# Finite-box error and virial theorem on a truncated radial grid

## Statement

Hartree atomic units are used. A nonrelativistic atom or ion with a point nucleus of charge $Z$ is treated in restricted Hartree–Fock theory, with closed subshells $a$ of angular momentum $l_a$ and occupation $q_a=2(2l_a+1)$. The real radial functions $P_a(r)$ are defined on $0\le r\le R$, vanish at both ends and are orthonormal for equal $l_a$. A prime denotes $d/dr$. The energy is $E=T+V$, with

$$T=\sum_a q_a\int_0^R\left[\tfrac12P_a'^2+\frac{l_a(l_a+1)}{2r^2}P_a^2\right]dr .$$

The potential energy $V$ is the nuclear attraction $-Z\sum_a q_a\int P_a^2\,dr/r$ plus a linear combination, with constant coefficients, of Slater integrals $\iint\rho_1(r)K(r,t)\rho_2(t)\,dr\,dt$. Here $\rho_1$ and $\rho_2$ are products of two orbitals, $K=r_<^k/r_>^{k+1}$, and $r_<$, $r_>$ are the smaller and larger of $r$ and $t$. The canonical orbitals satisfy

$$-\tfrac12P_a''+\frac{l_a(l_a+1)}{2r^2}P_a+W_a=\varepsilon_aP_a,\qquad W_a=\frac1{2q_a}\frac{\delta V}{\delta P_a}.\tag{1}$$

**Wall force.** The self-consistent energy depends on the box radius according to

$$\frac{dE}{dR}=-\frac12\sum_a q_aP_a'(R)^2 .\tag{2}$$

**Virial theorem.** In the box,

$$2T+V=-R\frac{dE}{dR}=\frac R2\sum_a q_aP_a'(R)^2 .\tag{3}$$

**Box error.** For the configuration $1s^2$, with $q=2$, let $p(r)$ be the normalised free orbital ($R=\infty$), with orbital energy $\varepsilon<0$ and $\kappa=\sqrt{-2\varepsilon}$. Then

$$\Delta E\equiv E(R)-E(\infty)\simeq q\kappa\,p(R)^2\simeq2\kappa C^2R^{2\nu}e^{-2\kappa R},\qquad \nu=\frac{Z-1}{\kappa}.\tag{4}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 at large radius. For H⁻, $\nu=0$ and the error falls as $e^{-2\kappa R}$ without a power of $R$.

The amplitude $C$ is defined by the tail of $p$. For $1s^2$, equation (1) reads $-\tfrac12p''+Up=\varepsilon p$, with

$$U(r)=-\frac Zr+\int_0^\infty\frac{p(t)^2}{r_>}\,dt=-\frac{Z-1}{r}-\int_r^\infty p(t)^2\left(\frac1r-\frac1t\right)dt .\tag{5}$$

The last integral decays exponentially. Matching the terms of order 1 and $1/r$ in the radial equation gives the decaying solution $p\simeq Cr^\nu e^{-\kappa r}$ and a growing solution $g\simeq r^{-\nu}e^{\kappa r}$, with $p'/p\to-\kappa$ and $g'/g\to\kappa$.

## First derivation: boundary terms of the radial equations

### Wall force

Let a dot denote $\partial/\partial R$ at fixed $r$. Differentiating $E$ gives a term from the moving upper limit and a term from the change of the orbitals. At $r=R$ every integrand vanishes except $\tfrac12q_aP_a'^2$. Integrating $\int P_a'\dot P_a'\,dr$ by parts and using (1) gives

$$\frac{dE}{dR}=\sum_a q_a\left[\tfrac12P_a'(R)^2+P_a'(R)\dot P_a(R)+2\varepsilon_a\int_0^RP_a\dot P_a\,dr\right].$$

The integral is zero, because the norm stays equal to 1 and $P_a(R)=0$. Differentiating the boundary condition with respect to $R$ gives $\dot P_a(R)=-P_a'(R)$. The bracket is therefore $-\tfrac12P_a'(R)^2$, which proves (2).

### Virial theorem

Multiply (1) by $q_a(2rP_a'+P_a)$, integrate over the box and sum over $a$. Since $P_a(2rP_a'+P_a)=(rP_a^2)'$, the right side integrates to zero. The second derivative contributes

$$-\int_0^RP_a''\left(rP_a'+\tfrac12P_a\right)dr=\int_0^RP_a'^2\,dr-\frac R2P_a'(R)^2 .$$

For the centrifugal and nuclear terms, integration by parts gives

$$\int_0^Rr^{-n}(rP_a^2)'\,dr=n\int_0^Rr^{-n}P_a^2\,dr,\qquad n=2,\ 1 .$$

In a Slater integral each orbital product $\rho$ is replaced in turn by $(r\rho)'$. Integration by parts moves the derivatives onto the kernel, and $-(r\partial_r+t\partial_t)K=K$ because $K$ is homogeneous of degree $-1$. Each Slater integral is thus reproduced once. The sum of all terms is

$$2T+V-\frac R2\sum_a q_aP_a'(R)^2=0 ,$$

which together with (2) proves (3).

### Box error

Take as the *tail premise* that, to leading order at large $R$, the confined $1s$ orbital near the wall obeys the free radial equation and contains $p$ with coefficient 1. The boundary condition then fixes the admixture of $g$:

$$P(r)=p(r)-p(R)\frac{g(r)}{g(R)},\qquad P'(R)=p(R)\left[\frac{p'}{p}-\frac{g'}{g}\right]_{R}\simeq-2\kappa\,p(R).$$

Equation (2) becomes

$$\frac{dE}{dR}\simeq-2q\kappa^2p(R)^2 .\tag{6}$$

By l'Hôpital's rule $\int_R^\infty p^2dr\simeq p(R)^2/(2\kappa)$. Integrating (6) from $R$ to infinity gives $\Delta E\simeq q\kappa\,p(R)^2$, which is (4).

## Second derivation: trial functions and variational bounds

### Deformed orbitals

Let the $P_a$ minimise the energy in the box. Choose a function $\xi(r)$ with $\xi(0)=0$, a continuous first derivative and a bounded second derivative. For small $\lambda$ define

$$\tilde r=r+\lambda\xi(r),\qquad \tilde P_a(\tilde r)=\frac{P_a(r)}{\sqrt{1+\lambda\xi'(r)}} .$$

Since $\tilde P_a\tilde P_b\,d\tilde r=P_aP_b\,dr$, these are orthonormal trial orbitals for the box of radius $R+\lambda\xi(R)$. Their energy $\tilde E(\lambda)$ is at least $E(R+\lambda\xi(R))$ for both signs of $\lambda$, with equality at $\lambda=0$. The two curves therefore touch:

$$\xi(R)\frac{dE}{dR}=\left.\frac{d\tilde E}{d\lambda}\right|_{\lambda=0}.\tag{7}$$

### Virial theorem

For $\xi=r$ all lengths are multiplied by $1+\lambda$, so $\tilde E=T/(1+\lambda)^2+V/(1+\lambda)$. Equation (7) gives $R\,dE/dR=-2T-V$, the first equality in (3).

### Wall force

For general $\xi$, expansion to first order in $\lambda$ gives

$$\frac12\int\left(\frac{d\tilde P_a}{d\tilde r}\right)^2d\tilde r=\frac12\int P_a'^2\,dr-\lambda\int\left(\xi'P_a'^2+\tfrac12\xi''P_aP_a'\right)dr .$$

Now deform a layer of width $d$ at the wall. With $y=r-R+d$, set $\xi=y^2/d^2$ for $0\le y\le d$ and $\xi=0$ further in, so that $\xi(R)=1$. In the layer $P_a=P_a'(R)(y-d)+O(d^2)$, and the coefficient of $\lambda$ is

$$-P_a'(R)^2\int_0^d\left(\frac{2y}{d^2}+\frac{y-d}{d^2}\right)dy+O(d)=-\tfrac12P_a'(R)^2+O(d).$$

The centrifugal, nuclear and Slater terms change through the displacement of their kernels. The displaced charge is $O(d^3)$ and the kernels have bounded derivatives there, so these terms contribute $O(d^3)$. Summing with the weights $q_a$ and letting $d\to0$ in (7) proves (2), and with it the second equality in (3).

### Box error

For $1s^2$ the energy of a normalised orbital is $E[P]=2\langle P|h|P\rangle+D[P^2]$, where $h=-\tfrac12d^2/dr^2-Z/r$ and

$$D[\sigma]=\iint\frac{\sigma(r)\sigma(t)}{r_>}\,dr\,dt=\int_0^\infty\frac{Q(r)^2}{r^2}\,dr\ge0,\qquad Q(r)=\int_0^r\sigma\,dt .$$

The second form follows from $1/r_>=\int_{r_>}^\infty dx/x^2$. Expanding $D$ about the free density, with $\sigma=P^2-p^2$, and using $E(\infty)=2\varepsilon-D[p^2]$ gives

$$E[P]-E(\infty)=\int_0^R\left[P'^2+2(U-\varepsilon)P^2\right]dr+D[\sigma].$$

The free orbital has no nodes, so write $P=pf$, with $f=0$ for $r\ge R$. Then $P'^2=p^2f'^2+p'(pf^2)'$. Integrating the last term by parts and using $p''=2(U-\varepsilon)p$ cancels the potential term:

$$E[P]-E(\infty)=\int_0^Rp^2f'^2\,dr+D[\sigma].\tag{8}$$

The minimum of (8) is $\Delta E$. To bound it, fix a radius $r_0>0$ and define

$$I(r)=\int_{r_0}^r\frac{dt}{p(t)^2}\simeq\frac1{2\kappa\,p(r)^2},\tag{9}$$

where the asymptotic form follows from l'Hôpital's rule.

**Upper bound.** Take $f=Nf_0$, with $f_0=1$ for $r\le r_0$ and $f_0=1-I(r)/I(R)$ for $r_0\le r\le R$. Then $\int p^2f_0'^2dr=1/I(R)$. By (9) the product $p^2I$ is bounded, so the norm removed by $f_0$ is

$$\eta=\int_0^\infty p^2(1-f_0^2)\,dr\le\frac2{I(R)}\int_{r_0}^Rp^2I\,dr+\int_R^\infty p^2dr=O\!\left(\frac R{I(R)}\right).$$

Normalisation requires $N^2=1/(1-\eta)$. The enclosed charge obeys $|Q|\le N^2\eta$ and is $O(\eta r^3)$ near the origin, so $D[\sigma]=O(\eta^2)$. Hence

$$\Delta E\le\frac1{I(R)}\left[1+O\!\left(\frac{R^2}{I(R)}\right)\right].$$

The bracket tends to 1 because $I$ grows exponentially.

**Lower bound.** For the minimising orbital both terms of (8) are nonnegative, and by the upper bound both tend to zero. The first forces $f$ towards a constant on any fixed interval around $r_0$. The second forces the enclosed charge towards that of $p^2$, so $f(r_0)^2\to1$. The Cauchy–Schwarz inequality gives

$$f(r_0)^2=\left(\int_{r_0}^Rf'\,dr\right)^2\le I(R)\int_{r_0}^Rp^2f'^2\,dr\le I(R)\,\Delta E .$$

The two bounds give $\Delta E\simeq1/I(R)\simeq2\kappa\,p(R)^2$, which is (4).

## What each route assumes

**Both routes** use the continuous radial problem with a hard wall. Equation (3) rests on the homogeneity of the Coulomb kernels, and (4) on a bound free orbital, $\varepsilon<0$.

**The first route** needs a solution of (1), which need not be a minimum. For (2), the orbitals and their radial derivatives must be differentiable in $R$. For (4), it assumes the tail premise and $E(R)\to E(\infty)$, and it yields the wall slope as well as the energy. If each free orbital $p_a$ of a many-shell atom obeys its own local tail equation, with $\kappa_a=\sqrt{-2\varepsilon_a}$, the same steps give $\Delta E\simeq\sum_aq_a\kappa_a\,p_a(R)^2$. This is an additional premise, because the exchange part of $W_a$ contains the other orbitals.

**The second route** needs an energy minimum and a differentiable $E(R)$, but no derivative of the orbitals with respect to $R$. Its proof of (4) replaces the tail premise by bounds that include the self-consistent change of the potential. These bounds use the $1s^2$ energy functional, a nodeless $p$ and the positivity of $D$.

## The weakly bound 1s orbital of H⁻

For $Z=1$ the potential (5) decays exponentially. Multiplying $p''-\kappa^2p=2Up$ by $\sinh\kappa r$ and integrating gives the amplitude

$$C=-\frac2\kappa\int_0^\infty\sinh(\kappa r)\,U(r)\,p(r)\,dr .$$

The values below are self-consistent solutions on 20 interior Gauss–Lobatto nodes in $0<s<1$, mapped by $r=Ls/(1-s+Ls/R)$ with $L$ = 8 bohr. The wall slope is obtained from $RP'(R)=\int_0^RrP''dr$.

A box of 50 bohr represents the free ion. It gives $E$ = -0.487930 hartree, $\varepsilon$ = −0.04622 hartree, $\kappa$ = 0.3040 bohr⁻¹ and $C$ = 1.069 in atomic units. Its own box error, by (4), is 4.3 × 10⁻¹⁴ hartree. In the table, radii are in bohr and energies in hartree.

| $R$ | $\Delta E$ | $2\kappa C^2e^{-2\kappa R}$ | Ratio of the two | $2T+V$ | $RP'(R)^2$ |
|---|---|---|---|---|---|
| 10 | 0.00178 | 0.00159 | 1.120 | 0.0116 | 0.0116 |
| 15 | 7.72 × 10⁻⁵ | 7.60 × 10⁻⁵ | 1.016 | 7.12 × 10⁻⁴ | 7.12 × 10⁻⁴ |
| 20 | 3.64 × 10⁻⁶ | 3.63 × 10⁻⁶ | 1.002 | 4.43 × 10⁻⁵ | 4.43 × 10⁻⁵ |

The ratio approaches 1 as (4) requires, and the last two columns agree as (3) requires. At $R$ = 10 bohr, a central difference of the energy gives $dE/dR$ = −0.00116 hartree/bohr, and (2) gives $-P'(R)^2$ = −0.00116 hartree/bohr.

Equations (3), (4) and (6) combine to

$$\Delta E\simeq\frac{2T+V}{2\kappa R},$$

so the virial defect measures the box error. At $R$ = 20 bohr this estimate is 3.64 × 10⁻⁶ hartree. Solving (4) with $\nu=0$ for a prescribed error $\delta$ gives

$$R=\frac1{2\kappa}\ln\frac{2\kappa C^2}{\delta},$$

which for H⁻ and $\delta$ = 10⁻⁸ hartree is 29.7 bohr.

The plot below shows the box error of H⁻ against $R$ on a logarithmic scale, where (4), with $\kappa$ = 0.3040 bohr⁻¹ and $C$ = 1.069 from the free ion, is a straight line. The self-consistent values of the table lie close to it, and their ratio to the line falls from 1.120 at 10 bohr to 1.002 at 20 bohr. The line drops by a factor of ten every 3.8 bohr and crosses the prescribed error $\delta$ at the marked radius.

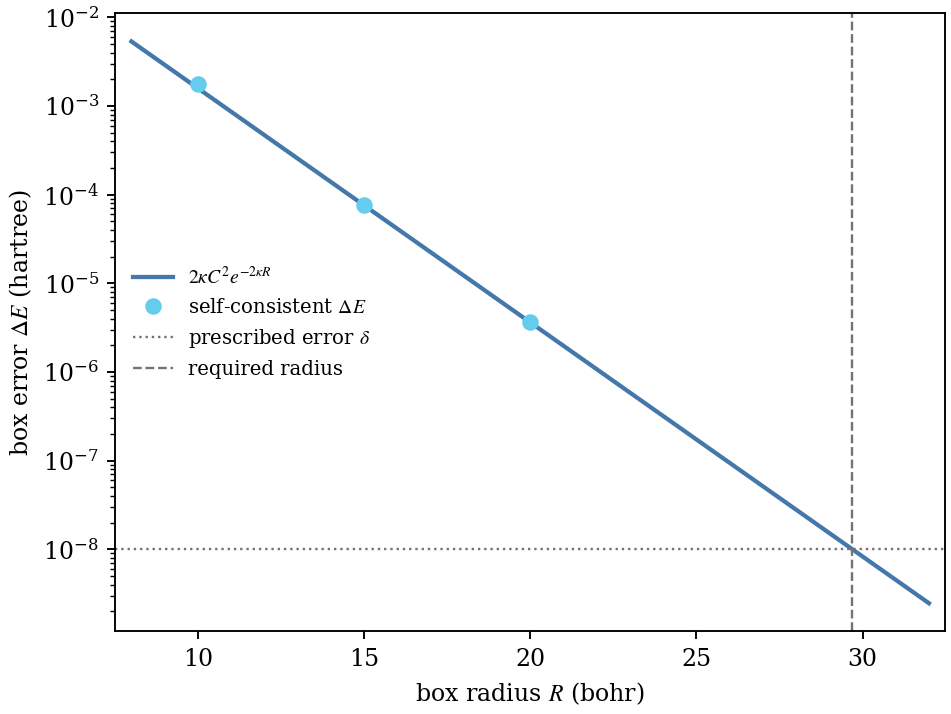

